# Finite rings against the infinite chain: aliasing and scaling

## Aliasing formula

Let $f(\mathbf k)=\sum_{\mathbf R}f_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}$ with $\sum_{\mathbf R}|f_{\mathbf R}|<\infty$. A Born–von Karman mesh holds the $\mathbf k$, distinct modulo reciprocal lattice vectors, with $e^{i\mathbf k\cdot\mathbf L}=e^{i\theta_{\mathbf L}}$ for every superlattice vector $\mathbf L$; the twist $\theta_{\mathbf L}$ is additive in $\mathbf L$.

If $\mathbf R$ is not a superlattice vector, some difference $\mathbf k'$ of mesh points has $e^{i\mathbf k'\cdot\mathbf R}\neq1$. Shifting by $\mathbf k'$ permutes the mesh but multiplies the average of $e^{i\mathbf k\cdot\mathbf R}$ by this factor, so that average is zero. Hence

$$\langle f\rangle_{\rm mesh}=\sum_{\mathbf L}f_{\mathbf L}e^{i\theta_{\mathbf L}},$$

and the error is the sum over $\mathbf L\neq0$.

## Model and dimensions

Benzene ($N=6$) and [18]annulene ($N=18$) enter as Hückel rings: one orbital per site, on-site energy zero, hopping $-t$, one electron per site, two spins. We take $N=4n+2$ throughout. Bond alternation gives hoppings $-t(1\pm\delta)$, $0\le\delta<1$. The only energy scale is $t$, so the energy per site is $e_N=t\,F(N,\delta,\theta)$; the lattice spacing drops out. Define $\Delta_N=e_\infty-e_N$.

## Uniform ring, $\delta=0$

With $k$ the phase per site, $f=-4t\cos k$ where $\cos k>0$ and zero elsewhere. Then $f_R=\frac{4t}{\pi}\frac{\cos(\pi R/2)}{R^2-1}$ for even $R$, which decays algebraically. Summing the occupied levels for $|\theta|\le\pi$ gives

$$e_N=-\frac{4t\cos(\theta/N)}{N\sin(\pi/N)}\simeq-\frac{4t}{\pi}\left[1+\frac{1}{N^2}\left(\frac{\pi^2}{6}-\frac{\theta^2}{2}\right)\right].$$

The $N^{-2}$ term vanishes at $|\theta|=\pi/\sqrt3$. Below, $\theta=0$.

## Alternating ring, $\delta>0$

With $q$ the phase per two-site cell and $r=(1-\delta)/(1+\delta)$, $e_N$ is minus the average over $N/2$ points of

$$h(q)=2t\sqrt{1-(1-\delta^2)\sin^2(q/2)}=t(1+\delta)\,|1+re^{iq}|.$$

Thus $e_\infty=-\frac{4t}{\pi}\int_0^{\pi/2}\sqrt{1-(1-\delta^2)\sin^2u}\,du$. The binomial series gives, for $R\ge0$,

$$h_R=t(1+\delta)\sum_{m\ge0}\binom{1/2}{m+R}\binom{1/2}{m}r^{2m+R},\qquad \Delta_N=2\sum_{j\ge1}h_{jN/2}.$$

- **$N\to\infty$, fixed $\delta$.** Since $\binom{1/2}{m+R}\simeq(-1)^{m+R+1}/(2\sqrt\pi R^{3/2})$, the sum over $m$ gives $\sqrt{1-r^2}$, and
$$\Delta_N\simeq\frac{4t\sqrt{2\delta}}{\sqrt\pi\,N^{3/2}}\,r^{N/2}.$$
- **$\delta\to1$, fixed $N$.** The $m=0$, $j=1$ term leads: $\Delta_N\simeq4t\binom{1/2}{N/2}\left(\frac{1-\delta}{2}\right)^{N/2}$.

## Crossover

Let $N\to\infty$ at fixed $x=N\delta$. Two integrations by parts give $h_R=-(h'')_R/R^2$. Near $q=\pi$, with $p=q-\pi$, $h\simeq t\sqrt{p^2+4\delta^2}$, so $h''$ has the peak $4t\delta^2/(p^2+4\delta^2)^{3/2}$; the bounded remainder has Fourier coefficients that vanish in this limit. Transforming the peak yields

$$\Delta_N\simeq\frac{2\pi t}{3N^2}C(x),\qquad C(x)=\frac{12}{\pi^2}\sum_{j\ge1}(-1)^{j+1}\frac{x}{j}K_1(jx).$$

For small $x$, expanding $K_1$ and Abel-summing gives $C\simeq1+\frac{3x^2}{\pi^2}\left(\ln\frac{x}{\pi}+\gamma-\frac12\right)$, with $\gamma$ Euler's constant. For large $x$, $C\simeq\frac{12}{\pi^2}\sqrt{\pi x/2}\,e^{-x}$. The value $C=1/2$ is reached at $N\delta=$ 1.42.

## Numbers

We assume $t=$ 2.5 eV and, for the alternating model rings, $\delta=$ 0.1. Energies $\Delta_N$ are in meV per site.

| Quantity | $N=6$ | $N=18$ | 
|---|---|---|
| $e_N/t$, uniform | −1.3333 | −1.2797 |
| $\Delta_N$, uniform | 150 | 16.2 |
| $2\pi t/(3N^2)$ | 145 | 16.2 |
| $\Delta_N$, alternating | 124 | 6.13 |
| $2\pi t\,C(N\delta)/(3N^2)$ | 120 | 6.14 |

The uniform infinite polyene has $e_\infty/t=$ −1.2732. At the assumed $\delta$, the crossover $C=1/2$ falls at $N=$ 14.2, between the two ring sizes.

The plot below shows $\Delta_N$ at $\theta=0$, divided by $2\pi t/(3N^2)$, against $N\delta$ for both ring sizes, together with the limit $C(N\delta)$. The exact curve for $N=18$ stays close to the limit, while that for $N=6$ starts above it and falls below it at larger $N\delta$.

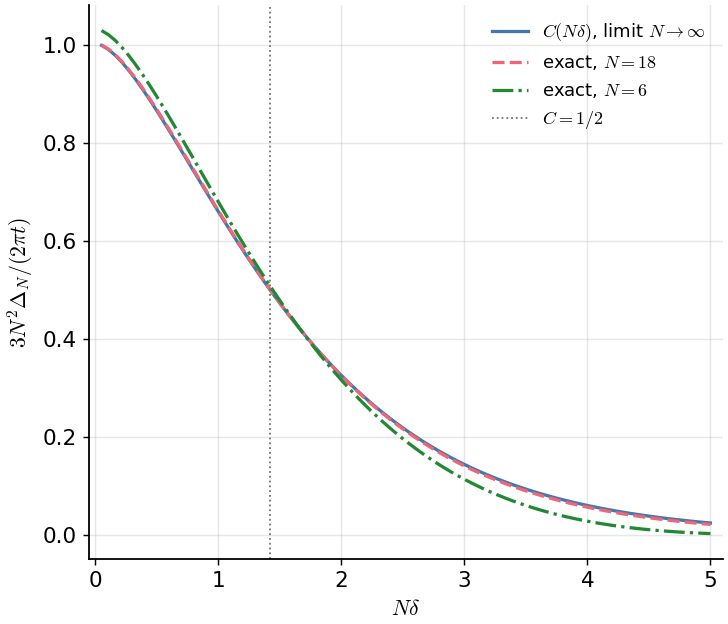

